\section*{Inflation of the estimated common die pattern}

A quantity is read $r$ times at each of the same $J\ge2$ positions in each of $I$ dies. Reading $k$ at position $j$ of die $i$ is modelled as
\begin{equation}\label{eq:model}
y_{ijk}=\mu+a_i+p_j+g_{ij}+e_{ijk}.
\end{equation}
Here $\mu$ is the overall level and $a_i$ is an offset, fixed or random, shared by all positions of die $i$. The fixed numbers $p_j$ form the common die pattern; their mean is absorbed in $\mu$, so that $\sum_j p_j=0$. The interaction $g_{ij}$ is the departure of die $i$ from that pattern at position $j$, and it keeps its value through the $r$ repeats. The noise $e_{ijk}$ is drawn anew at each reading.

Unless a problem states otherwise, the premises are these: no reading is missing, the $g_{ij}$ and $e_{ijk}$ have mean zero and finite variances $s_I^2$ and $s_e^2$, and all of them are mutually independent. The subscript in $s_I^2$ stands for interaction. Both variances are parameters of the model, and their estimates carry hats. A bar denotes an average over the indices replaced by dots. Expectations are taken over new dies and new readings at the same positions.

The true fixed-pattern variance and the sample variance of the position averages are defined with the same divisor:
\begin{equation}\label{eq:defs}
V_p=\frac{1}{J-1}\sum_j p_j^2,\qquad
S^2=\frac{1}{J-1}\sum_j(\bar y_{\cdot j\cdot}-\bar y_{\cdot\cdot\cdot})^2 .
\end{equation}
The claim to be proved is that, on average, $S^2$ overstates $V_p$ by $(s_I^2+s_e^2/r)/I$.

\paragraph{Problem 1. At ``position averages'': why two different divisors?}
Find the random error of one position average, apart from the mean die offset, and the variance of that error.

\emph{Solution.} Averaging \eqref{eq:model} over dies and repeats gives
\begin{equation}\label{eq:avg}
\bar y_{\cdot j\cdot}=\mu+\bar a_\cdot+p_j+u_j,\qquad
u_j=\frac1I\sum_i g_{ij}+\frac1{Ir}\sum_{i,k}e_{ijk}.
\end{equation}
Each $g_{ij}$ occurs $r$ times among the $Ir$ readings, so its weight is $1/I$, whereas each noise term has weight $1/(Ir)$. Variances of independent terms add with the squares of their weights:
\begin{equation}\label{eq:v}
v\equiv\operatorname{Var}u_j=\frac{I s_I^2}{I^2}+\frac{Ir\,s_e^2}{(Ir)^2}
=\frac1I\left(s_I^2+\frac{s_e^2}{r}\right).
\end{equation}
The errors $u_j$ have mean zero. They are independent of one another, because different positions share no $g$ and no $e$.

Counting all $Ir$ readings as independent would give $(s_I^2+s_e^2)/(Ir)$, which falls short of $v$ by $(r-1)s_I^2/(Ir)$. The missing part is the covariance $s_I^2$ of the $Ir(r-1)$ ordered pairs of distinct readings that share an interaction term, each pair entering with weight $1/(Ir)^2$.

\paragraph{Problem 2. At ``sample variance'': what does a sum of squares estimate?}
A random vector $z$ has mean $m$ and covariance matrix $\Sigma$. Find the expectation of $z^TPz$ for a fixed symmetric matrix $P$, and write a sum of squared deviations in this form.

\emph{Solution.} Put $z=m+\delta$. The term linear in $\delta$ has mean zero, and $\mathrm E(\delta_j\delta_l)=\Sigma_{jl}$, so
\begin{equation}\label{eq:lemma}
\mathrm E(z^TPz)=m^TPm+\operatorname{tr}(P\Sigma).
\end{equation}
No form of the distribution has been assumed. Let $U_n$ be the unit matrix of order $n$ and $\mathbf 1$ the column of $n$ ones. The centring matrix
\begin{equation}\label{eq:C}
C_n=U_n-\frac1n\mathbf 1\mathbf 1^T
\end{equation}
subtracts from each component the mean of all components. Direct multiplication gives $C_n\mathbf 1=0$ and $C_n^2=C_n$, and the diagonal sums to $n-1$. The sum of squared deviations of $z$ from its own average is therefore $|C_nz|^2=z^TC_nz$. For uncorrelated components of equal variance, the trace term in \eqref{eq:lemma} is $n-1$ times that variance.

\paragraph{Problem 3. At ``overstates'': by how much, and in what sense?}
Find $\mathrm E S^2$. Decide whether $S^2$ must exceed $V_p$ in each data set, and find the effect of using the divisor $J$.

\emph{Solution.} Collect the $p_j$ and $u_j$ in vectors $p$ and $u$. The term $\mu+\bar a_\cdot$ in \eqref{eq:avg} is the same at every position, so $C_J$ removes it, whatever the die offsets are. Since $C_Jp=p$, the centred position averages form the estimated pattern $\hat p=p+C_Ju$, and
\begin{equation}\label{eq:split}
S^2=\frac{|\hat p|^2}{J-1}=V_p+\frac{2p^Tu}{J-1}+\frac{u^TC_Ju}{J-1}.
\end{equation}
The middle term has mean zero. By Problem 1 the covariance matrix of $u$ is $vU_J$, so \eqref{eq:lemma} gives the last term the mean $v$. Hence
\begin{equation}\label{eq:main}
\boxed{\;\mathrm E S^2=V_p+\frac{s_I^2+s_e^2/r}{I}\;}
\end{equation}
The inflation is the variance $v$ of $u_j$, the error of a position average apart from the mean die offset. It does not contain $J$, so adding positions does not reduce it. Dies without any common pattern give $\mathrm E S^2=v$.

The statement concerns the mean. The middle term of \eqref{eq:split} can have either sign; an outcome $u=-p/2$, for instance, gives $S^2=V_p/4$.

If both definitions in \eqref{eq:defs} use the divisor $J$, every term of \eqref{eq:main} is multiplied by $(J-1)/J$, and the inflation becomes $(J-1)v/J$. If $S^2$ keeps its divisor but is compared with $\sum_jp_j^2/J$, the mean difference is $v+V_p/J$. The extra $V_p/J$ comes from the mismatch of the definitions and persists without any noise.

\paragraph{Problem 4. At ``true'': the pattern of which dies?}
The $I$ measured dies have their own noise-free average pattern, $\tilde p_j=p_j+\bar g_{\cdot j}-\bar g_{\cdot\cdot}$. Relate its variance $\tilde V=\sum_j\tilde p_j^2/(J-1)$ to $S^2$ and to $V_p$.

\emph{Solution.} Hold the interaction terms fixed. The remaining random part of $u_j$ is the averaged noise, of variance $s_e^2/(Ir)$, and the argument of Problem 3 applies with $\tilde p$ in place of $p$. Next let the interaction terms vary. The same argument applies to $\tilde V$, with errors $\bar g_{\cdot j}$ of variance $s_I^2/I$. The two steps give
\begin{equation}\label{eq:steps}
\mathrm E(S^2\mid g)=\tilde V+\frac{s_e^2}{Ir},\qquad
\mathrm E\tilde V=V_p+\frac{s_I^2}{I}.
\end{equation}
The noise part of the inflation thus separates the readings from the measured dies, and the interaction part separates those dies from the population. A statement about these particular dies needs the first correction. A statement about the pattern shared with further dies needs both.

\paragraph{Problem 5. At ``independent'': what if positions within a die are correlated?}
Keep different dies independent, but let the interaction terms within each die have a correlation matrix $\rho$, whose off-diagonal elements average to $\bar\rho$. Find the inflation. Apply the answer to interaction terms that are defined to sum to zero in each die.

\emph{Solution.} The covariance matrix of $u$ is now $(s_I^2\rho+s_e^2U_J/r)/I$. The elements of $\rho$ sum to $J+J(J-1)\bar\rho$, so
\begin{equation}
\operatorname{tr}(C_J\rho)=J-\frac{J+J(J-1)\bar\rho}{J}=(J-1)(1-\bar\rho).
\end{equation}
Equations \eqref{eq:lemma} and \eqref{eq:split} then give
\begin{equation}\label{eq:corr}
\mathrm E S^2-V_p=\frac1I\left[s_I^2(1-\bar\rho)+\frac{s_e^2}{r}\right].
\end{equation}
At fixed $s_I^2$, a positive mean correlation lowers the inflation. At $\bar\rho=1$ the interaction shifts a whole die, acts as a die offset and drops out.

For the zero-sum convention, start from independent terms, move $\bar g_{i\cdot}$ into $a_i$ and call $g_{ij}-\bar g_{i\cdot}$ the interaction. Its covariance matrix within a die is $s_I^2C_J$, which means a variance $s_I^2(J-1)/J$ and a correlation $-1/(J-1)$. In \eqref{eq:corr} the new variance is multiplied by $1-\bar\rho=J/(J-1)$, and the product is $s_I^2$ again. The inflation is unchanged, but the variance of a single zero-sum term $g_{ij}-\bar g_{i\cdot}$ must be multiplied by $J/(J-1)$ before it enters \eqref{eq:main}.

\paragraph{Problem 6. At the correction term: where does its value come from?}
For $I\ge2$, construct unbiased estimates of $v$ and $V_p$ from the same readings. For $r\ge2$, estimate $s_I^2$ and $s_e^2$ separately.

\emph{Solution.} Call one position in one die a cell. The cell means are
\begin{equation}
x_{ij}=\bar y_{ij\cdot}=\mu+a_i+p_j+w_{ij},\qquad w_{ij}=g_{ij}+\bar e_{ij\cdot},
\end{equation}
with independent errors $w_{ij}$ of variance $s_I^2+s_e^2/r=Iv$. Centring over both dies and positions removes $\mu$, $a_i$ and $p_j$ and leaves the residuals
\begin{equation}\label{eq:Qd}
d_{ij}=x_{ij}-\bar x_{i\cdot}-\bar x_{\cdot j}+\bar x_{\cdot\cdot},\qquad
Q_d=\sum_{i,j}d_{ij}^2 .
\end{equation}
With the cells listed die by die, $d=(C_I\otimes C_J)w$. This Kronecker product is a projector of trace $\nu=(I-1)(J-1)$, so \eqref{eq:lemma} gives $\mathrm E Q_d=\nu Iv$. The unbiased estimates are
\begin{equation}\label{eq:est}
\hat v=\frac{Q_d}{I(I-1)(J-1)},\qquad \hat V_p=S^2-\hat v .
\end{equation}
They need no separate knowledge of the two variances and exist for $r=1$ as well. Under the correlation of Problem 5, the trace in \eqref{eq:lemma} becomes $\nu[s_I^2(1-\bar\rho)+s_e^2/r]$. The mean of $\hat v$ then equals the inflation \eqref{eq:corr}, so $\hat V_p$ stays unbiased without knowledge of $\bar\rho$.

Return to independent terms and let $Q_e=\sum_{i,j,k}(y_{ijk}-x_{ij})^2$. Within a cell everything except the noise cancels, and by Problem 2 each of the $IJ$ cells contributes $(r-1)s_e^2$ on average. Therefore
\begin{equation}\label{eq:comp}
\hat s_e^2=\frac{Q_e}{IJ(r-1)},\qquad
\hat s_I^2=\frac{Q_d}{\nu}-\frac{\hat s_e^2}{r}
\end{equation}
are unbiased. Subtracting just the repeatability term $\hat s_e^2/(Ir)$ from $S^2$ leaves the bias $s_I^2/I$. Subtracting that term in addition to $\hat v$ counts the noise twice, since $Q_d$ already contains it.

\paragraph{Problem 7. At the subtraction: which terms does it remove?}
Let $x_i$ be the vector of the $J$ cell means of die $i$, and let $c_{il}=x_i^TC_Jx_l/(J-1)$ be the sample covariance of the maps of dies $i$ and $l$. Express $S^2$ and $\hat V_p$ through the $c_{il}$.

\emph{Solution.} The vector of position averages is the mean of the $x_i$, so
\begin{equation}
S^2=\frac1{I^2}\sum_{i,l}c_{il}.
\end{equation}
For two different dies the errors are independent and $\mathrm E c_{il}=V_p$. For a die paired with itself the error is squared and $\mathrm E c_{ii}=V_p+Iv$. The $I$ self-pairs, each of weight $1/I^2$, thus supply the whole inflation $v$.

The residuals of die $i$ are the centred difference between $x_i$ and the mean map. Expanding their squares gives $Q_d=(J-1)(\sum_ic_{ii}-IS^2)$, and insertion in \eqref{eq:est} yields
\begin{equation}\label{eq:pairs}
\hat V_p=\frac{I^2S^2-\sum_ic_{ii}}{I(I-1)}=\frac{1}{I(I-1)}\sum_{i\ne l}c_{il}.
\end{equation}
The corrected variance is the average covariance between the maps of different dies. It can be negative: two dies with opposite, nonzero centred maps give $\hat V_p=c_{12}<0$. Replacing negative values by zero raises the mean, so it brings back an upward bias whenever such values have nonzero probability.

\paragraph{Problem 8. At ``unbiased'': is the corrected value closer to the truth?}
Add the premise that interaction and noise are Gaussian, with $v>0$. Find the variances and mean squared errors of $S^2$ and $\hat V_p$, and a test of $V_p=0$.

\emph{Solution.} The vector $C_Ju$ lies in the $(J-1)$-dimensional space of vectors with zero sum. Along any orthonormal axes of that space it has independent Gaussian components of variance $v$. Take the first axis along $p$, or arbitrarily if $p=0$. With independent standard normal variables $\xi_l$,
\begin{equation}\label{eq:axes}
(J-1)S^2=\left(\sqrt{(J-1)V_p}+\sqrt v\,\xi_1\right)^2+v\sum_{l=2}^{J-1}\xi_l^2 .
\end{equation}
The moments $\mathrm E\xi^3=0$ and $\mathrm E\xi^4=3$ give $(b+\sqrt v\,\xi)^2$ the variance $4b^2v+2v^2$ for any constant $b$. Adding the $J-1$ contributions and dividing by $(J-1)^2$ gives
\begin{equation}\label{eq:varS}
\operatorname{Var}S^2=\frac{4vV_p+2v^2}{J-1}.
\end{equation}
In the same way $Q_d/(Iv)$ is a sum of $\nu$ squared standard normal variables, so $\operatorname{Var}\hat v=2v^2/\nu$.

The residuals are built from the differences $w_{ij}-u_j$, where $u_j=\bar w_{\cdot j}$. Such a difference has covariance $v-v=0$ with $u_j$, and it is independent of the errors at other positions. Jointly Gaussian variables without correlation are independent, so $\hat v$ is independent of $S^2$ and their variances add:
\begin{equation}\label{eq:varV}
\operatorname{Var}\hat V_p=\frac{1}{J-1}\left(4vV_p+\frac{2I}{I-1}v^2\right).
\end{equation}
The mean squared error is the variance plus the squared bias. It equals $\operatorname{Var}S^2+v^2$ for $S^2$ and $\operatorname{Var}S^2+2v^2/\nu$ for $\hat V_p$. The correction therefore lowers it if and only if $\nu>2$. As $J$ grows at fixed $V_p$ and $v$, the mean squared error of $\hat V_p$ tends to zero, while that of $S^2$ tends to $v^2$.

For $V_p=0$, equation \eqref{eq:axes} makes $(J-1)S^2/v$ a chi-squared variable with $J-1$ degrees of freedom. The ratio $S^2/\hat v$ then has the $F$ distribution with $J-1$ and $\nu$ degrees of freedom, and its upper tail provides the test.

\paragraph{Problem 9. At ``pattern'': what happens when the estimate is used for compensation?}
Suppose that a process adjustment subtracts $\lambda\hat p_j$ at position $j$ of later dies and changes nothing else. For a factor $\lambda$ chosen independently of the readings, find the expected fixed-pattern variance that remains, and its minimum.

\emph{Solution.} The later dies carry the fixed pattern $p-\lambda\hat p=(1-\lambda)p-\lambda C_Ju$. Applying \eqref{eq:lemma} and dividing by $J-1$ gives
\begin{equation}\label{eq:R}
R(\lambda)=(1-\lambda)^2V_p+\lambda^2v .
\end{equation}
Full compensation, $\lambda=1$, leaves $R=v$: the error of the estimate becomes a fixed pattern of the later dies. Their expected gain is $V_p-v$, which is negative when $V_p<v$. Subtracting $\hat p$ from the original readings instead removes all of $S^2$, an apparent gain of $V_p+v$ on average. The apparent gain exceeds the real one by $2v$.

For $V_p+v>0$ the function $R$ is a convex parabola, and setting its derivative to zero gives
\begin{equation}\label{eq:lam}
\lambda_*=\frac{V_p}{V_p+v},\qquad R(\lambda_*)=\frac{V_p\,v}{V_p+v}.
\end{equation}
The best factor is the fraction of $\mathrm E S^2$ that belongs to the true pattern.

\paragraph{Problem 10. At $I$ and $r$: more dies or more repeats?}
Take $s_I^2>0$ and $V_p>0$. Minimise the inflation for a fixed number $N=Ir$ of readings per position, and find how many dies keep it at or below a fraction $\eta$ of $V_p$.

\emph{Solution.} Equation \eqref{eq:v} gives
\begin{equation}\label{eq:plan}
v=\frac{r s_I^2+s_e^2}{N},\qquad
\lim_{r\to\infty}v=\frac{s_I^2}{I}\quad\text{at fixed }I .
\end{equation}
At fixed $N$ the noise part is fixed and the interaction part grows in proportion to $r$, so the minimum lies at $r=1$. That plan still supplies $\hat v$, but it leaves no degrees of freedom for the separation \eqref{eq:comp}. At fixed $I$, repeats cannot bring $v$ below the floor $s_I^2/I$. The condition $v\le\eta V_p$ is equivalent to
\begin{equation}\label{eq:need}
I\ge\frac{s_I^2+s_e^2/r}{\eta V_p}.
\end{equation}

\paragraph{Problem 11. At the numbers: the depth pattern of an oxide trench.}
The depth of a trench etched in oxide is read at $J=9$ positions in each of $I=8$ dies, with $r=3$ repeats. Assume the model \eqref{eq:model} with independent Gaussian interaction and noise. The data are made up for this exercise. The position averages, in nm and arranged as the positions lie in the die, are
\begin{center}
\begin{tabular}{ccc}
402.1 & 400.6 & 398.4\\
401.3 & 399.5 & 397.9\\
401.8 & 400.2 & 398.2
\end{tabular}
\end{center}
and the sums of squares of Problem 6 are $Q_d=280$ nm$^2$ and $Q_e=432$ nm$^2$. (a) Estimate the inflation and the fixed-pattern variance. (b) Split the inflation into its two parts. (c) Give a standard error and test for a pattern at the 1 percent level. (d) Taking the estimates as the model's parameters, assess compensation and find a plan that keeps the inflation within 10 percent of $V_p$.

\emph{Solution.} (a) The grand mean is 400.0 nm, and the squared deviations of the position averages from it sum to 20.2 nm$^2$. Division by $J-1$ gives $S^2=2.525$ nm$^2$. The residuals have $\nu=56$ degrees of freedom, and \eqref{eq:est} gives
\begin{equation}
\hat v=0.625\ \mathrm{nm}^2,\qquad
\hat V_p=S^2-\hat v=1.900\ \mathrm{nm}^2 .
\end{equation}
The estimated inflation makes up 24.8 percent of $S^2$, so the uncorrected variance exceeds the corrected one by 32.9 percent. Taking square roots, the pattern amplitude drops from 1.59 nm to 1.38 nm.

(b) The repeats supply $IJ(r-1)=144$ degrees of freedom. Equation \eqref{eq:comp} gives $\hat s_e^2=3$ nm$^2$ and $\hat s_I^2=4$ nm$^2$, so the two parts are
\begin{equation}
\frac{\hat s_I^2}{I}=0.500\ \mathrm{nm}^2,\qquad
\frac{\hat s_e^2}{Ir}=0.125\ \mathrm{nm}^2 .
\end{equation}
The interaction accounts for 80 percent of $\hat v$. A correction for repeatability alone would give 2.400 nm$^2$, which by \eqref{eq:steps} estimates the variance $\tilde V$ of these particular dies.

(c) Inserting $\hat v$ and $\hat V_p$ in \eqref{eq:varV} and taking the square root gives an estimated standard error of 0.84 nm$^2$ for $\hat V_p$. This is larger than the inflation that was removed. Since $\nu>2$, the correction nevertheless lowers the mean squared error. The test ratio is $S^2/\hat v=4.04$, and the $F$ distribution with 8 and 56 degrees of freedom has a probability of 0.076 percent beyond it. The hypothesis $V_p=0$ is rejected at the stated level.

(d) With these parameters, full compensation has an expected apparent gain of 2.525 nm$^2$ and an expected real gain of 1.275 nm$^2$. By \eqref{eq:lam} the best factor is $\lambda_*=0.752$. It leaves 0.470 nm$^2$, compared with 0.625 nm$^2$ for full compensation. Equation \eqref{eq:v} gives the inflation for four sampling plans:
\begin{center}
\begin{tabular}{cccc}
dies $I$ & repeats $r$ & $v$ (nm$^2$) & $v/V_p$ (percent)\\
\hline
8 & 3 & 0.625 & 32.9\\
8 & 6 & 0.562 & 29.6\\
8 & $\infty$ & 0.500 & 26.3\\
24 & 1 & 0.292 & 15.4
\end{tabular}
\end{center}
Spreading the same number of readings over 24 dies more than halves the inflation. With 8 dies the floor lies above the target of 10 percent, so no number of repeats reaches it. By \eqref{eq:need} the target requires 27 dies with 3 repeats, which is 81 readings per position, or 37 dies read once at each position.

How far can repeats take the place of dies? The plot shows $v/V_p$ against $I$ on logarithmic axes for one reading, for 3 repeats and in the limit $r\to\infty$, with $s_I^2=4$ nm$^2$, $s_e^2=3$ nm$^2$ and $V_p=1.900$ nm$^2$ held fixed. Every curve falls as $1/I$, whereas repeats only move it down towards the floor set by the interaction, so that with fewer than 22 dies no number of repeats reaches the target of 10 percent.

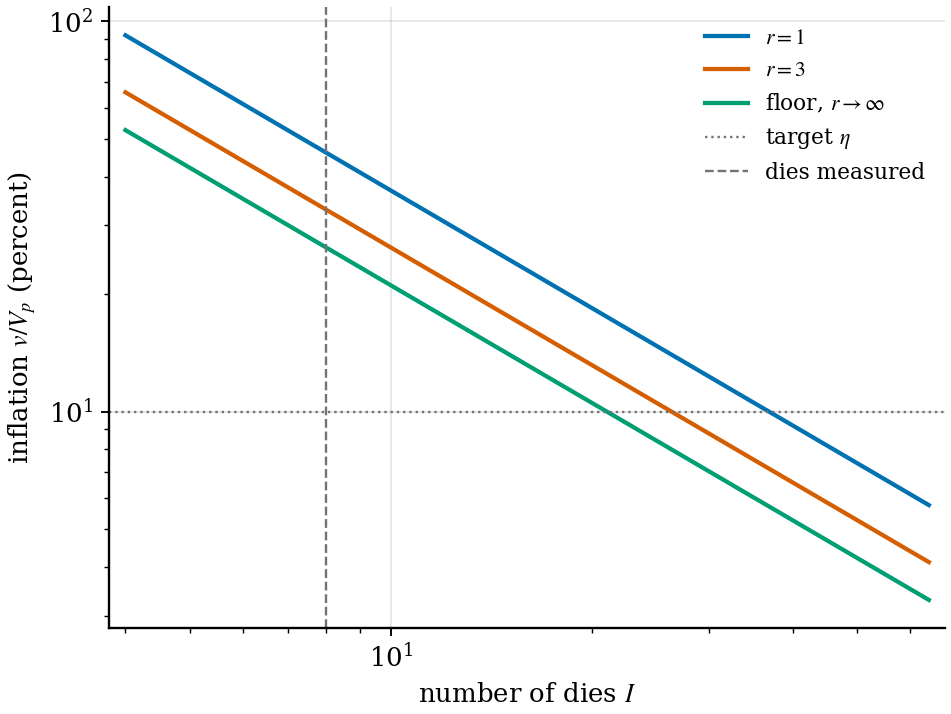

